# Self-consistent occupancy of acceptor states on a dislocation

A dislocation that carries a row of acceptor states takes electrons from the n-type semiconductor around it. The captured charge raises the potential energy of electrons near the line, including those on the acceptors, so each capture makes the next one less favourable. The occupied fraction $f$ of the sites must therefore be found together with the potential that it creates. We first calculate the potential for a given $f$, then calculate $f$ for a given potential, and finally require the two to agree.

## 1. Conventions and premises

We use SI units. The elementary charge is $q>0$, Boltzmann's constant is $k$, the temperature is $T$, and the static permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$. The distance from the dislocation is $r$.

The electrostatic potential $\phi$ is zero in the neutral material far from the line. The potential energy of an electron is $U=-q\phi$, so positive $U$ means that the bands bend upward. The conduction band edge $E_C$ and the acceptor level $E_t$ are **measured in the unbent bands**. Their local values are obtained by adding $U$. The Fermi level is $E_F$.

The model has six premises.

1. **Line of sites.** The dislocation is straight and infinitely long, with one acceptor site per length $c$ on its axis. A site is either empty and neutral, or holds one electron and has charge $-q$.
2. **Host.** The host is a uniform, isotropic dielectric with a uniform density $N_D$ of fully ionised donors and no holes. Its spontaneous and piezoelectric polarisation $\mathbf P$ is taken as uniform, so the bound charge density $-\nabla\cdot\mathbf P$ vanishes. The bands bend through the electrostatic potential alone.
3. **Equilibrium.** The sites and the conduction band share one Fermi level. In the neutral material the electron density equals $N_D$ and obeys Boltzmann statistics.
4. **Abrupt depletion.** Conduction electrons are absent inside a cylinder of radius $R$ around the line. Outside it the material is neutral and free of field.
5. **Mean field.** Each site responds to the other sites as if every one of them carried the average charge $-qf$. The occupations of different sites are treated as independent.
6. **Core cutoff.** In calculating the potential, the average charge of the sites is spread uniformly over a thin cylindrical shell of radius $r_0$, with $R\gg r_0$.

Premise 3 fixes the Fermi level. With an electron effective mass $m^*$ in a parabolic, spin-degenerate band,

$$
E_C-E_F=kT\ln\frac{N_C}{N_D},\qquad N_C=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2},
$$

where Boltzmann statistics requires $N_D\ll N_C$. The energy that drives electrons onto the sites is the height of the Fermi level above the unbent acceptor level:

$$
\Delta\equiv E_F-E_t=(E_C-E_t)-kT\ln\frac{N_C}{N_D}. \tag{1}
$$

We treat the case $\Delta>0$.

## 2. The depletion radius

The dislocation carries the charge $-qf/c$ per unit length. The depleted cylinder contains the donor charge $qN_D\pi R^2$ per unit length. Since the field vanishes outside the cylinder, Gauss's law requires these charges to cancel:

$$
\pi R^2N_D=\frac{f}{c},\qquad R=\sqrt{\frac{f}{\pi cN_D}}. \tag{2}
$$

The radius thus depends on the unknown occupancy. Two abbreviations will shorten the algebra:

$$
E_0=\frac{q^2}{2\pi\varepsilon c},\qquad f_0=\pi cN_Dr_0^2. \tag{3}
$$

The energy $E_0$ is twice the Coulomb energy of two electrons on neighbouring sites. The number $f_0$ is the occupancy at which $R$ would equal $r_0$. From (2) and (3),

$$
\frac{R^2}{r_0^2}=\frac{f}{f_0},\qquad E_0f=\frac{q^2N_DR^2}{2\varepsilon}. \tag{4}
$$

The condition $R\gg r_0$ therefore implies $f_0\ll f<1$.

## 3. The potential for a given occupancy

By symmetry the electric field $\mathcal E$ is radial. Apply Gauss's law to a coaxial cylinder of unit length and radius $r$, with $r_0<r<R$. It encloses all of the acceptor charge and part of the donor charge:

$$
2\pi r\,\varepsilon\,\mathcal E=-\frac{qf}{c}+qN_D\pi r^2=-\frac{qf}{c}\left(1-\frac{r^2}{R^2}\right).
$$

The second form uses (2). The field points toward the line, so it pushes electrons away. Because $\mathcal E=-d\phi/dr$ and $U=-q\phi$, we have $dU/dr=q\mathcal E$, and hence

$$
\frac{dU}{dr}=-E_0f\left(\frac1r-\frac{r}{R^2}\right),\qquad r_0<r<R. \tag{5}
$$

Integrate inward from the depletion edge, where $U(R)=0$:

$$
U(r)=E_0f\int_r^R\left(\frac1s-\frac{s}{R^2}\right)ds
=E_0f\left[\ln\frac Rr-\frac12+\frac{r^2}{2R^2}\right]. \tag{6}
$$

The logarithm comes from the charge on the line. The other two terms come from the donors, and together they lower the barrier.

Inside the shell, a Gaussian cylinder encloses donor charge but no acceptor charge. The term $1/r$ is then missing from (5):

$$
\frac{dU}{dr}=E_0f\,\frac{r}{R^2},\qquad r<r_0. \tag{7}
$$

Integration gives $U(r_0)-U(0)=E_0fr_0^2/(2R^2)$. Subtracting this from (6), evaluated at $r=r_0$, removes the last term in the bracket. The potential energy on the axis, where the sites lie, is

$$
U_0\equiv U(0)=E_0f\left[\ln\frac{R}{r_0}-\frac12\right]
=\frac{E_0f}{2}\left[\ln\frac{f}{f_0}-1\right]. \tag{8}
$$

The second form uses (4). The values on the shell and on the axis differ by $E_0f_0/2$. Relative to $U_0$, this difference tends to zero as $R/r_0$ grows, so under premise 6 we can speak of a single core barrier $U_0$.

Equation (6) also expresses premise 4 as a condition on lengths. Put $r=R(1-u)$ and expand for small $u$. The terms linear in $u$ cancel, and the bracket becomes $u^2$ to leading order. With (4), the potential near the edge is

$$
U\simeq kT\,\frac{(R-r)^2}{2L_D^2},\qquad L_D=\sqrt{\frac{\varepsilon kT}{q^2N_D}},
$$

where $L_D$ is the Debye length. The Boltzmann factor $e^{-U/kT}$ thus falls over a distance of order $L_D$ inside the edge. Premise 4 replaces this fall by a step, which amounts to taking $R\gg L_D$. By (4), $R^2/L_D^2=2E_0f/kT$.

## 4. The cutoff for a row of point sites

Equation (8) holds for any core radius allowed by premise 6. If the sites are point charges in the dielectric, the mean-field premise determines $r_0$: the shell must produce the same potential at a site as all the *other* sites do. The site's own charge is left out because an electron does not repel itself.

Take $M$ sites on each side of a chosen site, at distances $nc$ with $n=1,\dots,M$. Each carries the average charge $-qf$. Their contribution to the energy of an electron on the chosen site is

$$
U_{\rm row}=2\sum_{n=1}^{M}\frac{q^2f}{4\pi\varepsilon nc}=E_0f\sum_{n=1}^{M}\frac1n .
$$

For large $M$ the sum approaches $\ln M+\gamma$, where $\gamma$ is Euler's constant.

Now take a shell of the same length, extending from $z=-L$ to $z=L$ with $L=(M+\tfrac12)c$. Every element of the shell at height $z$ lies at distance $\sqrt{r_0^2+z^2}$ from the chosen site, so

$$
U_{\rm shell}=\frac{q^2f}{4\pi\varepsilon c}\int_{-L}^{L}\frac{dz}{\sqrt{r_0^2+z^2}}=E_0f\,\operatorname{arsinh}\frac{L}{r_0}.
$$

For large $M$ the inverse hyperbolic sine approaches $\ln(2Mc/r_0)$. The donors contribute equally in the two descriptions, so it suffices to equate $U_{\rm row}$ and $U_{\rm shell}$. The terms $\ln M$ cancel, leaving $\gamma=\ln(2c/r_0)$, or

$$
r_0=2e^{-\gamma}c. \tag{9}
$$

For point sites the cutoff is therefore 1.12 times the site spacing, independent of occupancy and doping. The following sections keep $r_0$ general.

## 5. The occupancy equation

Consider one site in contact with the electron reservoir. Let the empty site have degeneracy $g_0$ and the filled site degeneracy $g_1$. Let $E_t^0$ be the energy needed to add the electron in the unbent bands. By premise 5, the rest of the system raises this energy to $E_t^0+U_0$, whatever the state of the chosen site.

In the grand canonical ensemble the empty and filled conditions have the statistical weights

$$
g_0\qquad\text{and}\qquad g_1\exp\left(-\frac{E_t^0+U_0-E_F}{kT}\right).
$$

All sites are equivalent, so the probability that this one is filled equals the occupied fraction $f$. The ratio of the weights is then $f/(1-f)$. We absorb the degeneracies into the level by defining

$$
E_t=E_t^0-kT\ln\frac{g_1}{g_0}.
$$

The ratio of the weights becomes

$$
\frac{f}{1-f}=\exp\left(\frac{E_F-E_t-U_0}{kT}\right),
\qquad\text{or}\qquad
f=\frac{1}{1+e^{(U_0-\Delta)/kT}}. \tag{10}
$$

This is the Fermi function evaluated at the raised level $E_t+U_0$.

Self-consistency means that the $f$ in (10) is the same $f$ that produces $U_0$ in (8). Take the logarithm of the first form of (10), multiply by $kT$, and insert (8) and (3):

$$
\boxed{\;E_F-E_t=kT\ln\frac{f}{1-f}+\frac{q^2f}{2\pi\varepsilon c}\left[\ln\frac{R}{r_0}-\frac12\right],\qquad R=\sqrt{\frac{f}{\pi cN_D}}\;} \tag{11}
$$

Equation (11) holds under premises 1 to 6. Its left side is fixed by the doping and the level through (1). Its right side divides that energy into a statistical term and an electrostatic term, both functions of the single unknown $f$.

## 6. The same barrier from the field energy

The barrier $U_0$ can be checked by calculating the electrostatic work needed to add one electron to the line. The field energy belonging to one site is the energy in a slice of thickness $c$:

$$
w=c\int_0^R\frac{\varepsilon\mathcal E^2}{2}\,2\pi r\,dr=\frac{1}{2E_0}\int_0^R\left(\frac{dU}{dr}\right)^2r\,dr .
$$

Insert (7) inside the shell and (5) outside it:

$$
w=\frac{E_0f^2}{2}\left[\int_0^{r_0}\frac{r^3}{R^4}\,dr+\int_{r_0}^{R}\left(\frac1r-\frac{2r}{R^2}+\frac{r^3}{R^4}\right)dr\right].
$$

The two integrals of $r^3/R^4$ join into one from $0$ to $R$, which equals $1/4$. The term $1/r$ gives $\ln(R/r_0)$, and the term $-2r/R^2$ gives $-1+r_0^2/R^2$. Hence

$$
w=\frac{E_0f^2}{2}\left[\ln\frac{R}{r_0}-\frac34+\frac{r_0^2}{R^2}\right]. \tag{12}
$$

Adding one electron to a long line of $N$ sites raises $f$ by $1/N$. The total energy $Nw$ therefore rises by $dw/df$. In this derivative the radius must be allowed to move: by (2), $d\ln R/df=1/(2f)$. By (4), the last term of (12) equals $E_0ff_0/2$. Thus

$$
\frac{dw}{df}=E_0f\left[\ln\frac{R}{r_0}-\frac34\right]+\frac{E_0f}{4}+\frac{E_0f_0}{2}=U_0+\frac{E_0f_0}{2}.
$$

This is $U(r_0)$, the potential energy on the shell where the charge is added, and for $R\gg r_0$ it reduces to $U_0$. The growth of the depleted cylinder supplies the term $E_0f/4$, which turns the constant $-3/4$ of the energy into the constant $-1/2$ of the barrier. The level shift in (11) is thus the energy cost of the *next* electron, as distinct from the average energy $w/f$ per captured electron.

The statistical term has a matching interpretation. Independent sites have the mixing entropy $s=-k[f\ln f+(1-f)\ln(1-f)]$ per site, and $-T\,ds/df=kT\ln[f/(1-f)]$. For $R\gg r_0$, equation (11) is therefore the condition $d\Omega/df=0$ for the function

$$
\Omega(f)=f\,(E_t-E_F)+w(f)-Ts(f). \tag{13}
$$

## 7. Solving the equation

### Existence and uniqueness

Call the right side of (11) $G(f)$. Differentiating (8) gives

$$
\frac{dU_0}{df}=\frac{E_0}{2}\ln\frac{f}{f_0}=E_0\ln\frac{R}{r_0},
$$

and therefore

$$
G'(f)=\frac{kT}{f(1-f)}+E_0\ln\frac{R}{r_0}. \tag{14}
$$

Both terms are positive for $f_0<f<1$. At the lower end, $G(f_0)=kT\ln[f_0/(1-f_0)]-E_0f_0/2$, which is negative because $f_0<1/2$. At the upper end, $G$ tends to $+\infty$. For any $\Delta>0$ there is consequently one root in this interval and no second one. Since $d^2\Omega/df^2=G'>0$, the root is a minimum of (13). The conditions $R\gg r_0$ and $R\gg L_D$ are to be checked with this root.

### A starting value in closed form

Omit the statistical term for the moment and solve $U_0(f_W)=\Delta$. Put $y=\ln(f_W/f_0)-1$, so that $f_W=f_0e^{1+y}$. Equation (8) becomes

$$
\Delta=\frac{E_0f_Wy}{2},\qquad\text{or}\qquad ye^y=\frac{2\Delta}{eE_0f_0}.
$$

The principal branch of the Lambert function $W$ is the inverse of $ye^y$ for positive $y$. Hence

$$
f_W=\frac{2\Delta}{E_0\,W\!\left(\dfrac{2\Delta}{eE_0f_0}\right)}. \tag{15}
$$

If $f_W<1$, the root of (11) lies between $f_W$ and $1/2$. To see this, note that

$$
G(f_W)-\Delta=kT\ln\frac{f_W}{1-f_W},\qquad G(\tfrac12)-\Delta=U_0(\tfrac12)-U_0(f_W).
$$

Because $U_0$ increases with $f$, these two differences have opposite signs, unless $f_W=1/2$ and both vanish.

### Iteration

One could insert a trial $f$ into (8), put the resulting $U_0$ into (10), and repeat. Differentiating (10) shows that each such pass multiplies a small error in $f$ by $-\Lambda$, where

$$
\Lambda=\frac{f(1-f)\,E_0}{kT}\ln\frac{R}{r_0}. \tag{16}
$$

For $\Lambda>1$ the error alternates in sign and grows. Newton's method takes the slope (14) into account. Starting from $f_W$, its first step is

$$
f_1=f_W-\frac{kT}{G'(f_W)}\ln\frac{f_W}{1-f_W}. \tag{17}
$$

## 8. Consequences

**Position of the band edge at the core.** Equation (10) gives $U_0=\Delta-kT\ln[f/(1-f)]$. Adding $E_C-E_F$ to both sides yields

$$
E_C+U_0-E_F=(E_C-E_t)-kT\ln\frac{f}{1-f}. \tag{18}
$$

While the line is partly filled, with $f/(1-f)$ of order one, the raised acceptor level stays within an energy of order $kT$ of the Fermi level. The band edge at the core then lies above $E_F$ by the level depth, to within the same energy.

**Response to the parameters.** Hold $T$, $c$, $\varepsilon$ and $N_C$ fixed. At fixed $f$, equation (2) shows that $\ln R$ changes by $-\tfrac12\,d\ln N_D$. By (1), $\Delta$ changes by $d(E_C-E_t)+kT\,d\ln N_D$. The total differential of (11) is therefore

$$
G'\,df=d(E_C-E_t)+\left(kT+\frac{E_0f}{2}\right)d\ln N_D+E_0f\,d\ln r_0. \tag{19}
$$

A deeper level, heavier doping and a wider core each increase the occupancy. Doping acts in two ways: it raises the Fermi level, and it brings the compensating donor charge closer to the line. For the radius, (2) and (19) give

$$
\frac{d\ln R}{d\ln N_D}=\frac12\left[\frac{kT+E_0f/2}{fG'}-1\right]. \tag{20}
$$

By (14), $fG'=kT/(1-f)+E_0f\ln(R/r_0)$, which exceeds $kT+E_0f/2$ when $\ln(R/r_0)>1/2$. Heavier doping thus narrows the cylinder even though it puts more charge on the line.

**Loss of conduction electrons.** Take parallel dislocations with areal density $N_{\rm dis}$ whose cylinders do not overlap. Each cylinder is neutral and has no external field, so (11) applies to each line separately. The depleted fraction $\eta$ of the volume and the volume-averaged electron density $\bar n$ are

$$
\eta=\pi R^2N_{\rm dis}=\frac{fN_{\rm dis}}{cN_D},\qquad \bar n=N_D(1-\eta)=N_D-\frac{fN_{\rm dis}}{c}. \tag{21}
$$

## 9. Numerical illustration: an AlGaN layer

Consider a model of n-type Al$_{0.3}$Ga$_{0.7}$N at 300 K with a donor density of 10¹⁷ cm⁻³. The acceptor level, with degeneracy absorbed, is assumed to lie 2 eV below the conduction band edge. We also assume a site spacing of 0.5 nm, a relative permittivity of 9 and an effective mass of 0.25 free-electron masses. The sites are taken as points, so (9) sets the cutoff. All results below belong to this model with its assumed parameters.

The quantities that do not depend on $f$ come first.

| Quantity | Value |
|---|---|
| Thermal energy $kT$ | 25.9 meV |
| Effective density of states $N_C$ | 3.14 × 10¹⁸ cm⁻³ |
| Fermi level depth $E_C-E_F$ | 89.1 meV |
| Driving energy $\Delta$, from (1) | 1.911 eV |
| Coulomb energy $E_0$, from (3) | 0.640 eV |
| Cutoff $r_0$, from (9) | 0.561 nm |
| Occupancy scale $f_0$, from (3) | 4.95 × 10⁻⁵ |

**Occupancy.** If the barrier were left out of (10), the line would be almost full, with an empty fraction of 7.9 × 10⁻³³. With the barrier included, the starting value (15) is $f_W$ = 0.6981. One Newton step (17) gives $f_1$ = 0.6913, which differs from the converged root of (11) by less than one part in ten thousand. The solution is

- occupancy $f$ = 0.691,
- depletion radius $R$ = 66.3 nm,
- core barrier $U_0$ = 1.890 eV.

The root lies between $1/2$ and $f_W$, as Section 7 requires. The factor (16) is $\Lambda$ = 25.2, so repeated substitution between (8) and (10) would move away from this root.

The ratios that enter the premises are $R/r_0$ = 118, $R/L_D$ = 5.9 and $N_D/N_C$ = 0.032.

**Energy balance.** The electrostatic term takes up 98.9 % of $\Delta$. The statistical term supplies the remaining 20.8 meV, which is the distance of the raised acceptor level below the Fermi level. By (18), the conduction band edge at the core lies 1.98 eV above the Fermi level.

**Sensitivity.** The slope (14) is $G'$ = 3.18 eV. By (19), the occupancy rises with level depth at a rate of 0.315 per eV. Its logarithmic derivatives are $d\ln f/d\ln N_D$ = 0.113 and $d\ln f/d\ln r_0$ = 0.202. Equation (20) gives $d\ln R/d\ln N_D$ = −0.444, so a small change in doping alters the radius by a larger fraction than it alters the occupancy.

The occupancy $f$ is plotted against the level depth $E_C-E_t$ at 300 K and $N_D$ = 10¹⁷ cm⁻³, with the other parameters unchanged. Without the barrier the line would be full over the whole range, whereas the root of (11) rises almost linearly with depth. The starting value $f_W$ follows the root closely until the line is nearly full: it passes through 1 at a depth of 2.94 eV, while the statistical term keeps the root below 1.

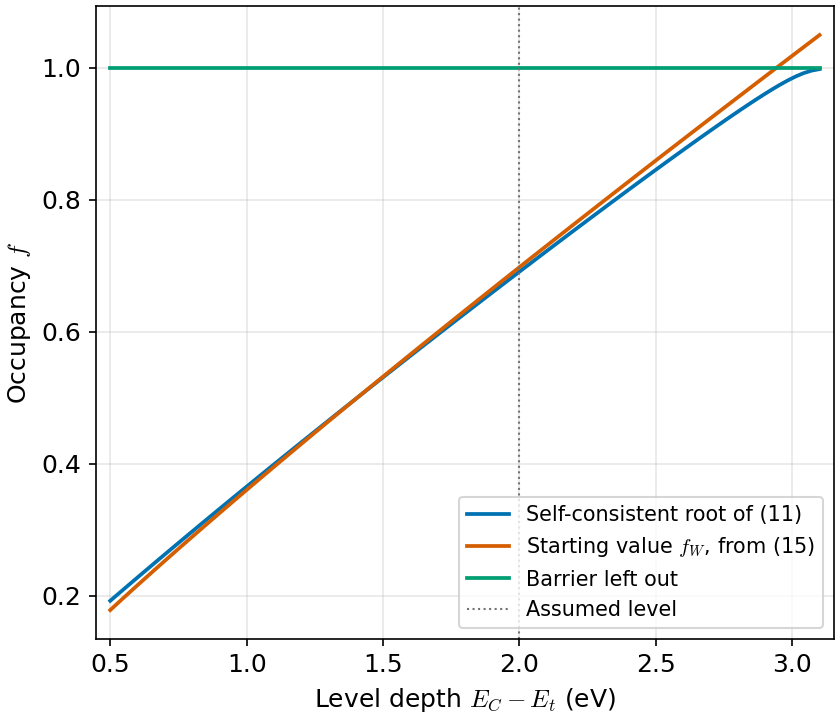

**Electron loss.** Let the dislocations form a square array with a density of 10⁹ cm⁻². Their spacing of 316 nm exceeds the cylinder diameter of 133 nm, so (21) applies. The lines deplete 13.8 % of the volume and hold 1.38 × 10¹⁶ electrons per cm³, leaving an average conduction electron density of 8.62 × 10¹⁶ cm⁻³.